\section{Contaminant share trapped during a dissociative halogen dose}

A surface of equivalent sites is dosed with a halogen X$_2$ and an atomic impurity. Let $u$ be the fraction of sites that are bare, $u_0$ its value at the start, and $\theta$ the fraction of sites filled by the impurity during the dose. The premises are constant fluxes, irreversible filling without replacement or etching, and random mixing, so that the chance of finding a bare pair is $u^2$. One X$_2$ molecule fills two sites and one impurity atom fills one. The constant $k$ counts sites consumed by halogen, not molecules adsorbed:
\begin{equation}
\frac{du}{dt}=-k u^2-q u,\qquad \frac{d\theta}{dt}=q u .
\label{eq:rates}
\end{equation}

\subsection{Dimensional analysis}

Both $k$ and $q$ are inverse times. The quantities $k$, $q$, $t$ and $u_0$ therefore give three dimensionless groups, $q/k$, $kt$ and $u_0$. The substitution $u=u_0w$, $\theta=u_0S$ removes one of them and leaves
\begin{equation}
\rho=\frac{q}{k u_0},\qquad \tau=k u_0 t,\qquad
\frac{dw}{d\tau}=-w^2-\rho w,\qquad \frac{dS}{d\tau}=\rho w ,
\label{eq:scaled}
\end{equation}
with $w(0)=1$ and $S(0)=0$. Here $S$ is the impurity's share of the initially bare sites. Division of the two rates gives $dS/dw=-\rho/(w+\rho)$, hence
\begin{equation}
S=\rho\ln\frac{1+\rho}{w+\rho}.
\label{eq:Sw}
\end{equation}
The reciprocal $1/w$ obeys the linear equation $d(1/w)/d\tau=1+\rho/w$, so that
\begin{equation}
w=\frac{\rho}{(1+\rho)e^{\rho\tau}-1},\qquad
S=\rho\ln\!\left(1+\frac{1-e^{-\rho\tau}}{\rho}\right).
\label{eq:time}
\end{equation}
For $q>0$ the bare fraction tends to zero, and the final share is
\begin{equation}
S_\infty=\rho\ln\!\left(1+\frac1\rho\right),\qquad
\theta_\infty=\frac qk\ln\!\left(1+\frac{k u_0}{q}\right).
\label{eq:final}
\end{equation}
An initially bare surface has $u_0=1$ and $\theta_\infty=(q/k)\ln(1+k/q)$.

The logarithm comes from the different orders in $u$. At bare fraction $w$ the impurity takes the share $\rho/(\rho+w)$ of the sites being filled. This share rises as $w$ falls, and $S_\infty$ is its average over $0<w<1$. The final share therefore exceeds the initial one, $\rho/(1+\rho)$. It exceeds the simple ratio $\rho$ when $\ln(1+1/\rho)>1$, that is, when $\rho<1/(e-1)$.

The final share $S_\infty$ is plotted against $\rho$ on logarithmic axes, together with the initial share $\rho/(1+\rho)$ of the sites being filled and the simple ratio $\rho$. At small $\rho$ the two simpler expressions nearly coincide, and $S_\infty$ lies well above both. The line $\rho$ crosses $S_\infty$ at $\rho=1/(e-1)=$ 0.582, whereas the initial share stays below $S_\infty$ throughout and approaches it at large $\rho$.

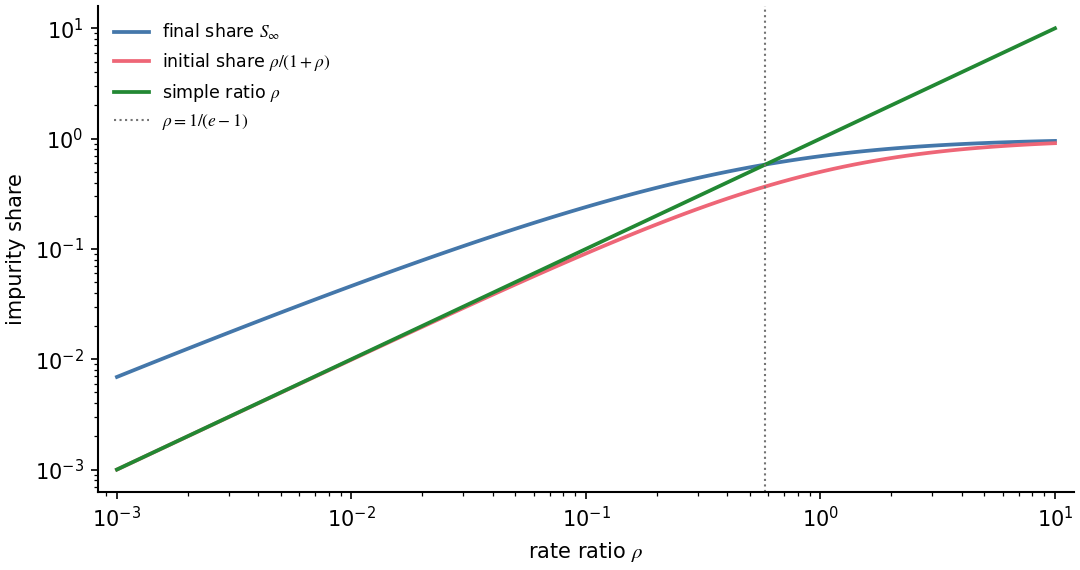

\subsection{Regimes of the rate ratio}

For a dilute impurity, $\rho\ll1$, the identity $\ln(1+1/\rho)=\ln(1/\rho)+\ln(1+\rho)$ gives
\begin{equation}
S_\infty=\rho\ln\frac1\rho+\rho^2-\frac{\rho^3}{2}+O(\rho^4).
\label{eq:small}
\end{equation}
For a dominant impurity, $\rho\gg1$, expansion in $1/\rho$ gives
\begin{equation}
S_\infty=1-\frac1{2\rho}+\frac1{3\rho^2}+O(\rho^{-3}),
\label{eq:large}
\end{equation}
so the halogen's share falls as $1/(2\rho)$.

The leading terms $\rho\ln(1/\rho)$ and $1$ do not intersect, because the first has its maximum $1/e$ at $\rho=1/e$. The crossover is therefore defined by equal final shares, $S_\infty=1/2$, which occurs at $\rho=$ 0.398.

The local scaling exponent follows by differentiation:
\begin{equation}
n=\frac{d\ln S_\infty}{d\ln\rho}
=1-\frac{1}{(1+\rho)\ln(1+1/\rho)} .
\label{eq:n}
\end{equation}
It approaches $1-1/\ln(1/\rho)$ for small $\rho$ and $1/(2\rho)$ for large $\rho$. A reduction of a dilute impurity thus lowers its trapped share less than proportionally.

\subsection{Regimes of the initial bare fraction}

At fixed $r=q/k$, equation~\eqref{eq:final} has the limits
\begin{equation}
\theta_\infty=
\begin{cases}
u_0-\dfrac{u_0^2}{2r}+\dots, & u_0\ll r,\\
r\ln\dfrac{u_0}{r}+\dfrac{r^2}{u_0}+\dots, & u_0\gg r .
\end{cases}
\label{eq:u0}
\end{equation}
With few bare sites the impurity takes nearly all of them. With many, its coverage grows logarithmically with their number. The change of regime lies at $u_0\sim r$, which can be reached on the surface when $r<1$.

\subsection{Regimes of the dose time}

For $\tau\ll1$ and $\rho\tau\ll1$, expansion of equation~\eqref{eq:time} gives
\begin{equation}
S=\rho\tau-\frac{\rho(1+\rho)}2\tau^2+\dots
\label{eq:short}
\end{equation}
For $\rho\ll1$ and $\rho\tau\ll1$, with no restriction to small $\tau$,
\begin{equation}
S=\rho\ln(1+\tau)-\frac{\rho^2\tau^2}{2(1+\tau)}+\dots
\label{eq:mid}
\end{equation}
In the window $1\ll\tau\ll1/\rho$ each tenfold increase of time therefore adds $\rho\ln10$ to the share, to leading order. For $\rho\gg1$ at fixed $y=1-e^{-\rho\tau}$, the result is $S=y-y^2/(2\rho)+\dots$, first-order filling with a small loss to halogen. At late times, $\rho\tau\gg1$,
\begin{equation}
S_\infty-S=\frac{\rho}{1+\rho}\,e^{-\rho\tau}+\dots
\label{eq:late}
\end{equation}
The bare fraction $w$ has the same leading term, so the last sites go to the impurity.

The two consumption rates are equal at $w=\rho$. For $\rho<1$ this happens at
\begin{equation}
\tau_\times=\frac1\rho\ln\frac{2}{1+\rho},\qquad
S_\infty-S(\tau_\times)=\rho\ln2 .
\label{eq:cross}
\end{equation}
For $\rho>1$ the impurity consumes sites faster from the start. In the dilute limit the part trapped after the crossover is the fraction $\ln2/\ln(1+1/\rho)$ of the total, which tends to zero logarithmically.

\subsection{Atomic hydrogen during F$_2$ dosing of a model Si(111) surface}

Both gases are taken as ideal and Maxwellian at $T=$ 300 K, with flux $p/\sqrt{2\pi m k_{\mathrm B}T}$. The F$_2$ pressure is 0.001 Pa, and $x=p_{\mathrm H}/p_{\mathrm{F_2}}$ is the pressure ratio. The masses are 37.997 amu for F$_2$ and 1.008 amu for H. The model has an assumed site density $N_s=$ 8 nm$^{-2}$ and assumed sticking probabilities on the bare surface, $s_{\mathrm F}=$ 0.5 per F$_2$ molecule and $s_{\mathrm H}=$ 0.8 per H atom. All results below belong to this model. With $u_0=1$,
\begin{equation}
k=\frac{2s_{\mathrm F}p_{\mathrm{F_2}}}{N_s\sqrt{2\pi m_{\mathrm{F_2}}k_{\mathrm B}T}},\qquad
\rho=\frac qk=\frac{s_{\mathrm H}}{2s_{\mathrm F}}\,x\,
\sqrt{\frac{m_{\mathrm{F_2}}}{m_{\mathrm H}}} .
\label{eq:kinetic}
\end{equation}
At fixed sticking probabilities and fixed $x$, the final share is independent of total pressure, temperature and site density. These set the time scale, $1/k\propto N_s\sqrt T/p_{\mathrm{F_2}}$.

\begin{center}
\begin{tabular}{ccccc}
\hline
$x$ & $\rho$ & $S_\infty$ & $S_\infty/\rho$ & $n$\\
\hline
0.001 & 0.00491 & 0.0261 & 5.32 & 0.813\\
0.01 & 0.0491 & 0.150 & 3.06 & 0.689\\
0.1 & 0.491 & 0.545 & 1.11 & 0.396\\
1 & 4.91 & 0.910 & 0.185 & 0.0872\\
\hline
\end{tabular}
\end{center}

Equal final shares of hydrogen and fluorine require $x=$ 0.0810.

For $x=$ 0.001 the halogen time is $1/k=$ 0.324 s, the impurity time is $1/q=$ 66.0 s, and the rates cross at 45.4 s. A dose of 10 s ends before this crossover. It leaves a bare fraction of 0.0290 and a hydrogen share of 0.0166. If F$_2$ is then shut off while atomic hydrogen persists, equation~\eqref{eq:rates} with $k=0$ sends every remaining bare site to hydrogen. The final hydrogen share becomes $S+w=$ 0.0457, above the value 0.0261 reached when F$_2$ continues.

A limit on contamination can be inverted for the pressure ratio, because $dS_\infty/d\rho=\ln(1+1/\rho)-1/(1+\rho)$ is positive and the root is unique. A permitted final share of 0.05 gives $\rho=$ 0.0111 and $x=$ 0.00226. The estimate $S_\infty=\rho$ would give $x=$ 0.0102, which overstates the permitted hydrogen pressure by the factor $\ln(1+1/\rho)=$ 4.51.